**Refresh rate of a DRAM row whose accesses reset the retention timer**

An access to a DRAM row senses its cells and writes their full levels back, so it does the work of a refresh. A controller that credits this restore refreshes a row when a time T has passed since its last restore of either kind. For accesses that form a Poisson process of rate r, the mean refresh rate of the row is

ν = r / (e^(rT) − 1).

The derivation follows one row from restore to restore.

**Premises and symbols**

1. Accesses to the row form a Poisson process of constant rate r > 0. The waiting time X from any moment to the next access then has P(X > t) = e^(−rt), independently of what happened before that moment.
2. Each access restores every cell of the row completely and sets the row's timer to zero.
3. When the timer reaches T, the row is refreshed at once. The refresh also restores every cell and sets the timer to zero.
4. Accesses and refreshes take no time, and refreshes do not alter the stream of accesses.
5. T is no longer than the shortest retention time of the cells in the row.

"Restore" means an access or a refresh. The rate ν counts refreshes per unit time, averaged over a long time, and leaves accesses out. Two abbreviations are used: x = rT, the mean number of accesses in a time T, and p = e^(−x).

By premises 2 and 3, two successive restores are never more than T apart. With premise 5, the data are kept.

**Step 1: cycles between restores**

Start the clock at a restore and call the time to the next restore a cycle. Let X be the waiting time to the next access. There are two cases:

- X < T: the access comes first, and the cycle ends after X without a refresh.
- X > T: the timer expires first, and the cycle ends after T with a refresh.

The case X = T has probability zero. The length of the cycle is therefore Y = min(X, T).

Each cycle starts with the timer at zero. Whether it starts with an access or with a refresh, the moment of its start is fixed by past accesses alone, so by premise 1 the next waiting time is again exponential and independent of the past. The cycles are thus independent and identically distributed.

**Step 2: probability of a refresh and mean length of a cycle**

A cycle ends in a refresh with probability

P(X > T) = e^(−rT) = p.

The mean of a non-negative quantity is the integral of its survival probability. Here P(Y > t) = e^(−rt) for t < T, and P(Y > t) = 0 for t ≥ T. Hence

E[Y] = ∫₀ᵀ e^(−rt) dt = (1 − e^(−rT)) / r = (1 − p) / r.

**Step 3: from cycles to a rate**

Let n cycles contain K refreshes and last a total time t. By the strong law of large numbers, K/n → p and t/n → E[Y] as n → ∞, with probability one. Dividing the two gives

K/t → p / E[Y].

Stopping the observation inside a cycle changes the elapsed time by at most T and adds no refresh, so the limit is the same. Therefore

ν = p / E[Y] = r e^(−rT) / (1 − e^(−rT)).

Multiplying numerator and denominator by e^(rT) gives the result:

ν = r / (e^(rT) − 1).

The ratio r/ν = e^(rT) − 1 is the mean number of accesses between two refreshes. The same number follows from counting: each cycle ends in an access with probability 1 − p, so the number of accesses before the next refresh is geometric, with mean (1 − p)/p = e^(rT) − 1.

**Step 4: a second route through the age of the row**

Let the age a be the time since the last restore, and let f(a) da be the long-run fraction of time during which the age lies between a and a + da. Age grows at unit speed, so each passage through this interval takes a time da. The row therefore passes age a at the mean rate f(a).

Between a and a + da, accesses remove passages at the rate r f(a) da, because the access rate does not depend on the age. This gives

f(a + da) = f(a) − r f(a) da, or df/da = −r f.

The solution is f(a) = f(0) e^(−ra) for 0 ≤ a < T. The fractions must add up to one:

f(0) ∫₀ᵀ e^(−ra) da = 1, so f(0) = r / (1 − e^(−rT)).

Refreshes occur when the age arrives at T, which happens at the rate

f(0) e^(−rT) = r e^(−rT) / (1 − e^(−rT)) = ν,

in agreement with step 3. Age zero is entered at every restore, so f(0) must equal the sum of the access and refresh rates. It does:

r + ν = r + r / (e^(rT) − 1) = r / (1 − e^(−rT)) = f(0).

**Step 5: idle and busy rows**

In units of 1/T the refresh rate depends on x alone:

νT = x / (e^x − 1).

*Idle row.* For small x, e^x − 1 = x + x²/2 + …, and division gives νT = 1 − x/2 + …. At fixed T this reads

ν = 1/T − r/2 + …,

so ν → 1/T as r → 0. The term −r/2 has a direct meaning. A single access at a random moment of a refresh interval postpones the next refresh by the time already elapsed, which is T/2 on average. Accesses at rate r thus postpone refreshes by a fraction rT/2 of the time, and this removes (1/T)(rT/2) = r/2 refreshes per unit time to first order.

*Busy row.* Dividing ν by r e^(−rT) gives 1/(1 − e^(−x)), which tends to 1 as x → ∞. Hence

ν ≈ r e^(−rT) for rT ≫ 1.

At fixed T the rate falls to zero as r grows, with an exponential factor that outweighs the prefactor r.

*Between the limits.* The derivative of νT with respect to x is

(e^x − 1 − x e^x) / (e^x − 1)².

The numerator is zero at x = 0 and has the derivative −x e^x, which is negative for x > 0. The numerator is therefore negative for every x > 0, and at fixed T each increase of the access rate lowers the refresh rate.

A controller that ignores accesses and refreshes the row with period T has the rate 1/T. Resetting the timer at accesses avoids the fraction 1 − x/(e^x − 1) of these refreshes. If each refresh costs the same energy, this is also the fraction of the row's refresh energy that is avoided.

The full result νT = x/(e^x − 1) is compared with the busy-row approximation x e^(−x) and with the constant rate of a controller that ignores accesses, all in units of 1/T and plotted against x = rT. The full result starts at the constant rate and falls steadily, whereas the approximation wrongly starts from zero and joins the full curve only for a busy row. At x = 3 it is still too low by 5.0 %.

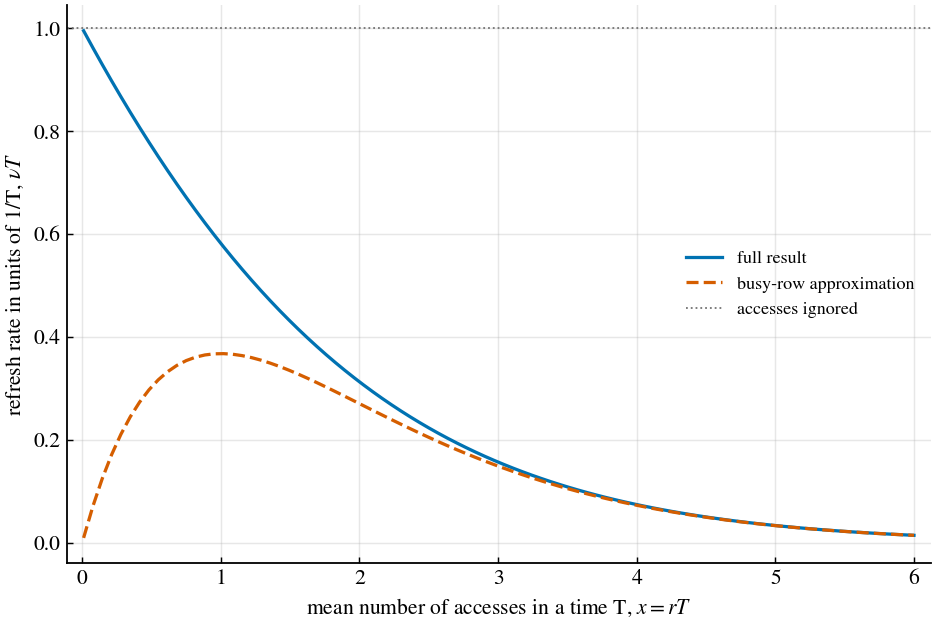

**Step 6: scatter of the time between refreshes**

Let S be the time from one refresh to the next, with mean M. The first cycle takes Y. With probability p it ends in a refresh and S is complete. Otherwise an independent copy of S follows. Taking means,

M = E[Y] + (1 − p) M, so M = E[Y]/p = (e^x − 1)/r = 1/ν.

For the second moment, define the part of the mean cycle length that comes from cycles ending in an access:

α = ∫₀ᵀ t r e^(−rt) dt = [1 − (1 + x) p] / r.

The mean square of the cycle length is

E[Y²] = 2 ∫₀ᵀ t P(Y > t) dt = 2 ∫₀ᵀ t e^(−rt) dt = 2α/r.

Squaring the decomposition of S and taking means gives

E[S²] = 2α/r + 2αM + (1 − p) E[S²].

The second moment is finite, because S is at most T times a geometric number of cycles. Since 1/r + M = 1/(rp), solving gives

E[S²] = 2α / (r p²).

Subtracting M² = (1 − p)² / (r²p²) leaves

Var S = (1 − 2xp − p²) / (r²p²) = (e^(2x) − 2x e^x − 1) / r².

For a busy row xp → 0, so the standard deviation of S approaches its mean. For an idle row Var S / M² approaches x/3 and vanishes with x: the refreshes become periodic.

**Illustration: a hot row accessed every 5 ms on average**

The mean access interval is 1/r = 5 ms, so r = 200 s⁻¹. The timer limit is an assumed model parameter, T = 64 ms. The numbers below are those of this model row.

- Mean number of accesses in a time T: x = rT = 12.8.
- Probability that a cycle ends in a refresh: p = e^(−x) = 2.76 × 10⁻⁶.
- Mean refresh rate: ν = r/(e^x − 1) = 5.52 × 10⁻⁴ s⁻¹.
- Mean time between refreshes: 1/ν = 1810 s, with a standard deviation of 1810 s.
- Mean number of accesses between refreshes: e^x − 1 = 3.62 × 10⁵.

Without credit for accesses, the same row would be refreshed at 1/T = 15.6 s⁻¹. The timer reset lowers the refresh rate to a fraction νT = 3.53 × 10⁻⁵ of that value.

The word "average" matters here. If the accesses came at exactly equal intervals of 5 ms, the timer would never reach T and the refresh rate would be zero. The refreshes of the Poisson row all come from its rare gaps longer than T, and the timer must keep running to catch them.